# Apparent incubation from the steepest tangent

**Premises and notation for all problems.** Point nuclei lie on a flat, unbounded substrate as a Poisson process of density $N$ per unit area. All are present at cycle $n=0$, and no others form. After $n$ cycles each nucleus has become a hemisphere of radius $r=gn$, where $g$ is the constant growth per cycle. The film is the union of these hemispheres, so overlapping volume counts once. The cycle number $n$ is treated as continuous. The mean thickness $h(n)$ is the film volume per unit substrate area.

Two delays are distinguished:

- The **apparent incubation** $n_0$ is the cycle at which the steepest tangent to $h(n)$ meets the line $h=0$.
- The **asymptotic delay** is the cycle at which the straight line approached by $h(n)$ at large $n$ meets $h=0$.

## Problem 1: Mean thickness

Find $h$ as a function of $r$ and $N$.

### Solution

Take a point at height $z<r$ above the substrate. It lies inside the film if at least one nucleus is within the lateral distance $\sqrt{r^2-z^2}$ of its foot. The corresponding disc has area $\pi(r^2-z^2)$, and the Poisson probability that it holds no nucleus is $e^{-\pi N(r^2-z^2)}$. The filled fraction at height $z$ is therefore

$$\theta(z)=1-e^{-\pi N(r^2-z^2)},\qquad 0\le z\le r,$$

and it is zero above $z=r$. Integration over height gives

$$h=\int_0^r\theta(z)\,dz=r-e^{-\pi N r^2}\int_0^r e^{\pi N z^2}\,dz .$$

Define the scaled cycle number and the Dawson function by

$$x=\sqrt{\pi N}\,g\,n,\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}\,dt .$$

With $t=\sqrt{\pi N}\,z$ the result becomes

$$h=\frac{H(x)}{\sqrt{\pi N}},\qquad H(x)=x-D(x).$$

**Check.** For $\pi N r^2\to0$ the exponential may be expanded to first order, so that $h\to N\int_0^r\pi(r^2-z^2)\,dz=\tfrac{2}{3}\pi N r^3$. This is the density of nuclei times the volume of one hemisphere.

## Problem 2: Slope and asymptotic delay

Find $H'(x)$, and show that the asymptotic delay is zero.

### Solution

Differentiating the definition of $D$ gives $D'=1-2xD$. Hence

$$H'(x)=1-D'(x)=2xD(x).$$

For large $x$, write $xD$ as a quotient and apply l'Hôpital's rule:

$$\lim_{x\to\infty}xD(x)=\lim_{x\to\infty}\frac{\int_0^x e^{t^2}dt}{e^{x^2}/x}
=\lim_{x\to\infty}\frac{1}{2-1/x^2}=\frac12 .$$

It follows that $H'\to1$ and $D\to0$, so $H(x)-x\to0$. In the original variables,

$$h(n)-gn\to0 .$$

The asymptote is $h=gn$. It passes through the origin, and the asymptotic delay is zero.

## Problem 3: One inflection

Show that $H$ has one inflection for $x>0$, that the slope is largest there, and find its position $x_*$.

### Solution

From $H'=2xD$ and $D'=1-2xD$,

$$H''=2D+2x(1-2xD)=2\left[x-(2x^2-1)D\right].$$

For $0<x\le1/\sqrt2$ the factor $2x^2-1$ is not positive, so $H''>0$. For $x>1/\sqrt2$ write

$$H''=-2(2x^2-1)\,e^{-x^2}\,\psi(x),\qquad
\psi(x)=\int_0^x e^{t^2}dt-\frac{x\,e^{x^2}}{2x^2-1}.$$

The derivative of $\psi$ simplifies to

$$\psi'(x)=\frac{2e^{x^2}}{(2x^2-1)^2}>0 .$$

The function $\psi$ starts from $-\infty$ just above $x=1/\sqrt2$. Since $\psi'$ grows without bound at large $x$, $\psi$ rises to $+\infty$. It therefore has one zero $x_*$, at which $H''$ changes from positive to negative. This zero is the inflection, and $H'$ has its maximum there. The condition is

$$D(x_*)=\frac{x_*}{2x_*^2-1},$$

with the numerical root $x_*=$ 1.5020.

The largest slope, relative to the late slope of 1, is

$$H'(x_*)=2x_*D(x_*)=\frac{2x_*^2}{2x_*^2-1},$$

which equals 1.285.

## Problem 4: Intercept of the steepest tangent

Find the apparent incubation $n_0$. Show also that no other tangent at $x>0$ has a later intercept.

### Solution

The tangent at $x$ meets the axis $H=0$ at

$$X(x)=x-\frac{H(x)}{H'(x)} .$$

At the inflection, the condition of Problem 3 gives

$$H(x_*)=x_*-\frac{x_*}{2x_*^2-1}=\frac{2x_*(x_*^2-1)}{2x_*^2-1},
\qquad
\frac{H(x_*)}{H'(x_*)}=x_*-\frac1{x_*}.$$

The intercept is therefore the reciprocal of the inflection position:

$$X(x_*)=\frac1{x_*}.$$

Since $x=\sqrt{\pi N}\,g\,n$,

$$\boxed{\,n_0=\frac{C}{g\sqrt N},\qquad C=\frac{1}{\sqrt\pi\,x_*}\,}$$

with $C=$ 0.3756.

For the comparison with other tangents, differentiate $X$:

$$X'(x)=\frac{H(x)\,H''(x)}{H'(x)^2}.$$

Here $H>0$, so $X'$ has the sign of $H''$. The intercept rises up to $x_*$ and falls beyond it. Thus the steepest tangent gives the largest apparent incubation of all tangents, although the asymptotic delay is zero.

The steepest tangent meets $H=0$ at $x=1/x_*=$ 0.666, whereas the asymptote $H=x$ meets it at the origin. Both lines are plotted with the scaled thickness $H(x)$, which holds for every $g$ and $N$. The film curve touches the tangent at $x_*$ and then approaches the asymptote from below.

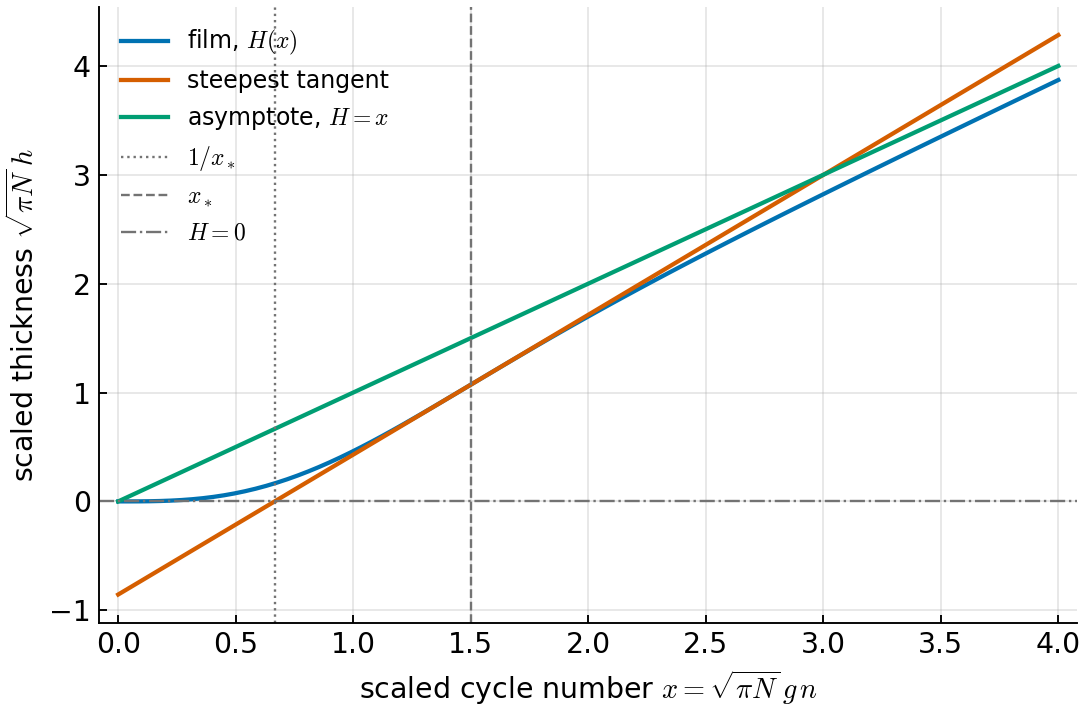

Two ratios are independent of $g$ and $N$ and can test a data set. If $n_*$ is the inflection cycle, then

$$\frac{n_*}{n_0}=x_*^2,\qquad
\frac{\text{largest gain per cycle}}{\text{late gain per cycle}}=\frac{2x_*^2}{2x_*^2-1}.$$

## Problem 5: Quartz-microbalance data for a model of Ru on Al₂O₃

A model metal film, representing Ru on an Al₂O₃-coated crystal, obeys the premises above. The microbalance reports its mass per area $m=\rho h$, with an assumed uniform film density $\rho=$ 12 g/cm³. The readings, made up for this exercise, are:

| Quantity | Reading |
|---|---|
| Cycle of largest mass gain, $n_*$ | 170 |
| Mass per area at that cycle, $m_*$ | 72.7 mg/m² |
| Gain per cycle there, $s_*$ | 0.77 mg/m² |
| Limiting late gain per cycle, $s_\infty$ | 0.6 mg/m² |

(a) Find the apparent incubation. (b) Test the data against the model. (c) Find $g$ and $N$. (d) Determine the state of the film at cycle $n_0$. (e) Find how many cycles the film lags behind the line $h=gn$ at cycle 600.

### Solution

**(a)** The factor $\rho$ does not move the intercept, so the mass readings suffice:

$$n_0=n_*-\frac{m_*}{s_*}.$$

This gives $n_0=$ 75.6 cycles.

**(b)** The two ratios of Problem 4 are compared:

| Ratio | Data | Model |
|---|---|---|
| $n_*/n_0$ | 2.249 | 2.256 |
| $s_*/s_\infty$ | 1.283 | 1.285 |

Both pairs agree within 1 percent. The readings are consistent with hemispheres that all started at cycle zero.

**(c)** The late slope of $h$ is $g$, so $g=s_\infty/\rho=$ 0.0500 nm per cycle. Solving the boxed result for the density of nuclei gives

$$N=\left(\frac{C}{g\,n_0}\right)^2=\left(\frac{C\rho}{s_\infty n_0}\right)^2 ,$$

or $N=$ 9.88 × 10¹¹ cm⁻². This value belongs to the model, since it scales as the square of the assumed density $\rho$.

**(d)** At $n=n_0$ the scaled cycle number is $x=1/x_*$. By Problem 1 with $z=0$, the covered fraction of the substrate is

$$\theta(0)=1-e^{-1/x_*^2},$$

which equals 0.358. The mass per area is

$$m(n_0)=\frac{\rho}{\sqrt{\pi N}}\left[\frac1{x_*}-D\!\left(\frac1{x_*}\right)\right],$$

or 11.3 mg/m². A reading of $n_0$ as a period without growth would assign zero to both quantities. In this model, growth has been under way since cycle zero.

**(e)** The thickness deficit is $gn-h=D(x)/\sqrt{\pi N}$. Division by $g$ expresses it in cycles:

$$\Delta n=\frac{D(x)}{\sqrt{\pi N}\,g},\qquad x=\sqrt{\pi N}\,g\,n .$$

At cycle 600 the lag is 10.9 cycles, less than the apparent incubation of 75.6 cycles. By Problem 2 it tends to zero as $n$ increases. The steepest tangent thus measures the density of nuclei through $g\sqrt N$, while the delay of the late film vanishes.